\section*{Question: Which weights have a level-two null vector, and what follows for the Lee--Yang edge?}

I am working with the Virasoro algebra
\begin{equation}\label{vir}
[L_k,L_n]=(k-n)L_{k+n}+\frac{c}{12}\,k(k^2-1)\,\delta_{k+n,0}
\end{equation}
and a primary state with $L_0|h\rangle=h|h\rangle$ and $L_n|h\rangle=0$ for $n>0$. I take $\langle h|h\rangle=1$ and $L_n^\dagger=L_{-n}$. By a null vector I mean a nonzero descendant of $|h\rangle$ that is annihilated by every $L_n$ with $n>0$. For the minimal model $M(p,p')$, with coprime $p<p'$, my convention is $m=p/(p'-p)$ and
\begin{equation}\label{kac}
c=1-\frac{6}{m(m+1)},\qquad
h_{r,s}=\frac{[(m+1)r-ms]^2-1}{4m(m+1)}.
\end{equation}
The Kac table consists of the entries with $1\le r\le p-1$ and $1\le s\le p'-1$.

Here is my problem. A two-dimensional Ising ferromagnet is held at a fixed temperature above its critical one, in an imaginary field $iH$, where $H$ is an energy per spin. Take as given that its Lee--Yang edge at $H=H_c$ is described by $M(2,5)$, with $c=-22/5$, and that $\delta=H_c-H>0$ couples to a spinless primary field $\phi$ with $h=\bar h=-1/5$. The model has an assumed correlation length $\xi_1=10$ nm at $\delta_1=2$ meV. The leading scaling laws are taken to hold for $0<\delta\le\delta_1$, with a singular free energy per area proportional to $\xi^{-2}$.

\begin{enumerate}
\item[(a)] For which $h$ is there a null vector at level two, and how are these weights related to $h_{r,s}$?
\item[(b)] What are the weights and the null vector of $\phi$ at $c=-22/5$?
\item[(c)] Which primary weights can appear in the product $\phi\times\phi$?
\item[(d)] What is the correlation length at $\delta_2=0.05$ meV, and by what factor does the singular magnetisation change between $\delta_1$ and $\delta_2$?
\end{enumerate}

\section*{Answer}

The quantities $c$, $h$ and $m$ are pure numbers; lengths and energies enter in part (d). Parts (a) and (b) take place in the Verma module, where the ordered products of lowering operators acting on $|h\rangle$ are linearly independent.

\subsection*{(a) The null vector and its weights}

Level two is spanned by $L_{-2}|h\rangle$ and $L_{-1}^2|h\rangle$. An operator $L_n$ with $n\ge3$ annihilates both, since there are no states of negative level. It therefore suffices to impose the conditions from $L_1$ and $L_2$.

Equation \eqref{vir} gives $L_1L_{-1}|h\rangle=2h|h\rangle$. Commuting $L_1$ and $L_2$ to the right in the same way, you get
\begin{equation}\label{action}
\begin{aligned}
L_1L_{-2}|h\rangle&=3L_{-1}|h\rangle,\\
L_1L_{-1}^2|h\rangle&=[2(h+1)+2h]L_{-1}|h\rangle=2(2h+1)L_{-1}|h\rangle,\\
L_2L_{-2}|h\rangle&=\left(4h+\frac c2\right)|h\rangle,\\
L_2L_{-1}^2|h\rangle&=3L_1L_{-1}|h\rangle=6h|h\rangle.
\end{aligned}
\end{equation}
The state $L_{-1}^2|h\rangle$ cannot be null by itself, because $2h+1$ and $h$ cannot both vanish. We may thus normalise the candidate as $|\chi\rangle=(L_{-2}+aL_{-1}^2)|h\rangle$.

The condition $L_1|\chi\rangle=0$ reads $3+2a(2h+1)=0$. It has no solution for $h=-1/2$, and otherwise fixes $a$:
\begin{equation}\label{null}
|\chi\rangle=\left(L_{-2}-\frac{3}{2(2h+1)}L_{-1}^2\right)|h\rangle .
\end{equation}
The condition $L_2|\chi\rangle=0$ reads $4h+c/2+6ah=0$. Inserting $a$ and multiplying by $2(2h+1)$ gives
\begin{equation}\label{quad}
16h^2+(2c-10)h+c=0 .
\end{equation}
Since $(5-c)^2-16c=(1-c)(25-c)$, the vector \eqref{null} is null if and only if $h$ is one of
\begin{equation}\label{roots}
h_\pm=\frac{5-c\pm\sqrt{(1-c)(25-c)}}{16}.
\end{equation}

Now write $c$ as in \eqref{kac}, with $m>0$, which covers all $c<1$. Then
\begin{equation}
1-c=\frac{6}{m(m+1)},\qquad 25-c=\frac{6(2m+1)^2}{m(m+1)},
\end{equation}
so the square root equals $6(2m+1)/[m(m+1)]$. Equation \eqref{roots} becomes
\begin{equation}
h_\pm=\frac{4m^2+4m+6\pm6(2m+1)}{16m(m+1)}.
\end{equation}
The numerators factorise as $4(m+1)(m+3)$ and $4m(m-2)$. Comparing with \eqref{kac},
\begin{equation}\label{h12}
h_+=\frac{m+3}{4m}=h_{2,1},\qquad h_-=\frac{m-2}{4(m+1)}=h_{1,2}.
\end{equation}

\subsection*{(b) The Lee--Yang values}

For $c=-22/5$ we have $1-c=5.40$ and $25-c=29.4$. The square root in \eqref{roots} is $12.6$, and
\begin{equation}
h_-=\frac{9.40-12.6}{16}=-0.200,\qquad
h_+=\frac{9.40+12.6}{16}=1.375.
\end{equation}
For $M(2,5)$ the parameter is $m=2/3$, and \eqref{h12} returns the same weights, $h_{1,2}=-1/5$ and $h_{2,1}=11/8$. The field $\phi$ therefore has a level-two null vector. With $2h+1=3/5$ its coefficient is $a=-2.50$:
\begin{equation}\label{lynull}
|\chi\rangle=\left(L_{-2}-\frac52L_{-1}^2\right)|h\rangle,\qquad h=-\frac15 .
\end{equation}

You can check this with the matrix of inner products. In the basis $L_{-2}|h\rangle$, $L_{-1}^2|h\rangle$, equation \eqref{action} gives
\begin{equation}
K=\begin{pmatrix}4h+c/2&6h\\6h&4h(2h+1)\end{pmatrix}
=\begin{pmatrix}-3&-1.20\\-1.20&-0.480\end{pmatrix}.
\end{equation}
Its determinant is $32h(h-h_+)(h-h_-)$, which vanishes here. The column $(1,-5/2)^T$ is mapped to zero, so $|\chi\rangle$ is orthogonal to the whole level, itself included. The other eigenvalue is the trace, $-3.48$. There is thus a state of negative norm, and the theory is not unitary.

For $m=2/3$ the weights in \eqref{kac} are
\begin{equation}
h_{r,s}=\frac{(5r-2s)^2-9}{40},
\end{equation}
and the Kac table is the single row $r=1$:
\begin{equation}
\begin{array}{c|cccc}
s&1&2&3&4\\ \hline
h_{1,s}&0&-1/5&-1/5&0
\end{array}
\end{equation}
It contains two distinct weights, those of the identity and of $\phi$. The second root, $h_{2,1}=11/8$, gives a Verma module with a level-two null vector, but it lies outside the table of $M(2,5)$.

\subsection*{(c) The product of two fields}

The minimal model is built from irreducible representations, so $|\chi\rangle$ is set to zero in correlation functions. Let $\psi$ be a primary of weight $h'$ whose three-point function with two fields $\phi$ is nonzero. Global conformal invariance fixes the holomorphic dependence of that function:
\begin{equation}
G=\langle\phi(z)\phi(z_1)\psi(w)\rangle\propto
(z-z_1)^{x}(z-w)^{-h'}(z_1-w)^{-h'},\qquad x=h'-2h .
\end{equation}
By the conformal Ward identity, $L_{-1}$ acting on $\phi(z)$ becomes $\partial_z$, and $L_{-2}$ becomes a first-order operator in the other positions. The vanishing of \eqref{null} then reads
\begin{equation}
\left[\frac{h}{(z-z_1)^2}+\frac{\partial_{z_1}}{z-z_1}
+\frac{h'}{(z-w)^2}+\frac{\partial_w}{z-w}+a\,\partial_z^2\right]G=0 .
\end{equation}
As $z\to z_1$, the coefficient of $(z-z_1)^{x-2}$ must vanish, so $h-x+ax(x-1)=0$. Multiplying by $-2(2h+1)$ and factorising gives
\begin{equation}
(x+2h)(3x-2h-1)=0,
\end{equation}
and hence
\begin{equation}\label{fusion}
h'=0\qquad\text{or}\qquad h'=\frac{8h+1}{3}.
\end{equation}
For $h=h_{1,2}$ the second solution is $(m-1)/(m+1)=h_{1,3}$. At $h=-1/5$ it equals $-0.200$, the weight of $\phi$ itself. The allowed weights in $\phi\times\phi$ are therefore $0$ and $-1/5$, and $11/8$ is not generated.

The argument also runs backwards. If a field has a level-two null vector and the second solution in \eqref{fusion} equals its own weight, then $3h=8h+1$, so $h=-1/5$. Equation \eqref{quad} then requires $c=-22/5$.

The weights $h_\pm$ of \eqref{roots} are plotted against $c$, together with the weight $h_{1,3}=(8h_-+1)/3$ that \eqref{fusion} allows in the product of two fields of weight $h_-$. The two roots meet at $c=1$, where both equal $1/4$, and move apart as $c$ decreases. The curve of $h_{1,3}$ crosses that of $h_-$ only at the Lee--Yang value $c=-22/5$, where both equal $-1/5$ and $\phi$ can appear in its own product.

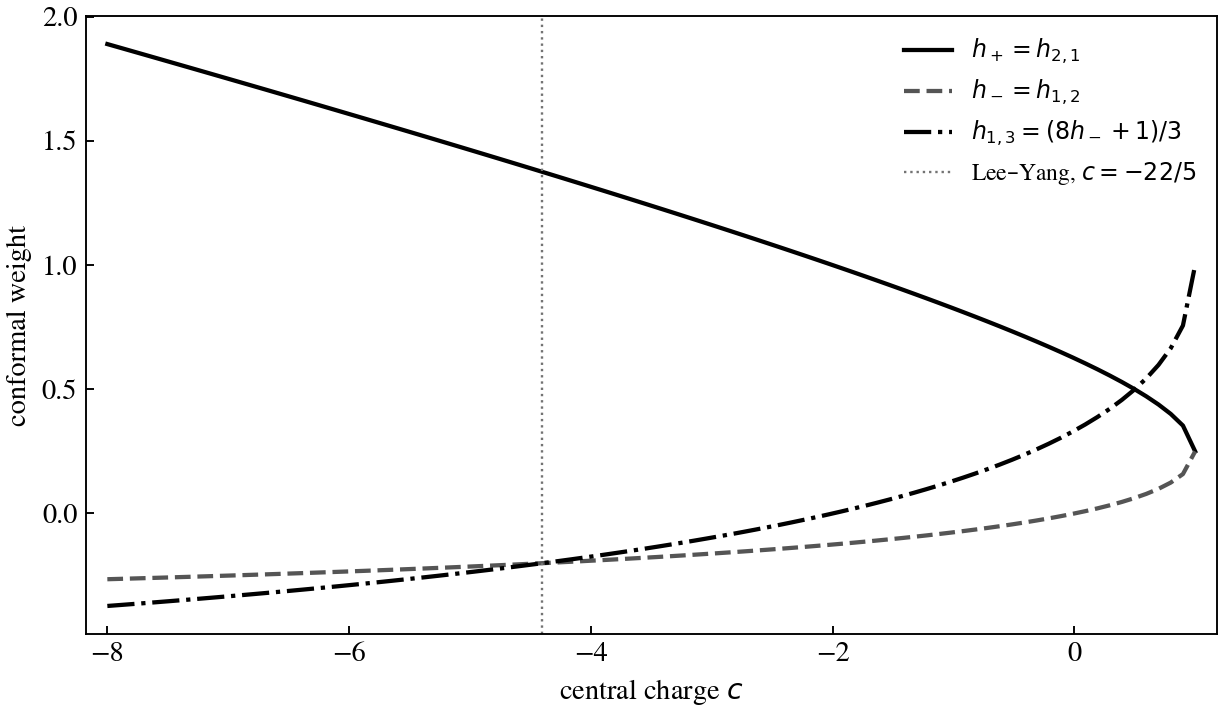

\subsection*{(d) Correlation length and magnetisation}

The scaling dimension of $\phi$ is $h+\bar h=2h$. The perturbation of the action is proportional to $\delta$ times the integral of $\phi$ over the plane. When all lengths are divided by a factor $b$, the coupling $\delta$ therefore becomes $b^y\delta$, with
\begin{equation}
y=2-2h=\frac{12}{5}.
\end{equation}
The correlation length obeys $\xi(\delta)=b\,\xi(b^y\delta)$. Choosing $b^y\delta=\delta_1$ gives
\begin{equation}
\xi(\delta)=\xi_1\left(\frac{\delta_1}{\delta}\right)^{1/y},\qquad \frac1y=\frac5{12}.
\end{equation}
The singular free energy per area is $f_s\propto\xi^{-2}\propto\delta^{2/y}$. The singular magnetisation is proportional to its derivative with respect to the field:
\begin{equation}
M_s\propto\frac{\partial f_s}{\partial\delta}\propto\delta^{\sigma},\qquad
\sigma=\frac2y-1=\frac{h}{1-h}=-\frac16 .
\end{equation}
The negative weight thus makes $M_s$ diverge at the edge. With the data of the problem, the model's correlation length at $\delta_2$ is
\begin{equation}
\xi_2=10\ \mathrm{nm}\times
\left(\frac{2\ \mathrm{meV}}{0.05\ \mathrm{meV}}\right)^{5/12}
=46.5\ \mathrm{nm}.
\end{equation}
The singular magnetisation grows in magnitude by a factor that does not depend on the assumed $\xi_1$:
\begin{equation}
\frac{M_s(\delta_2)}{M_s(\delta_1)}
=\left(\frac{0.05\ \mathrm{meV}}{2\ \mathrm{meV}}\right)^{-1/6}
=1.85.
\end{equation}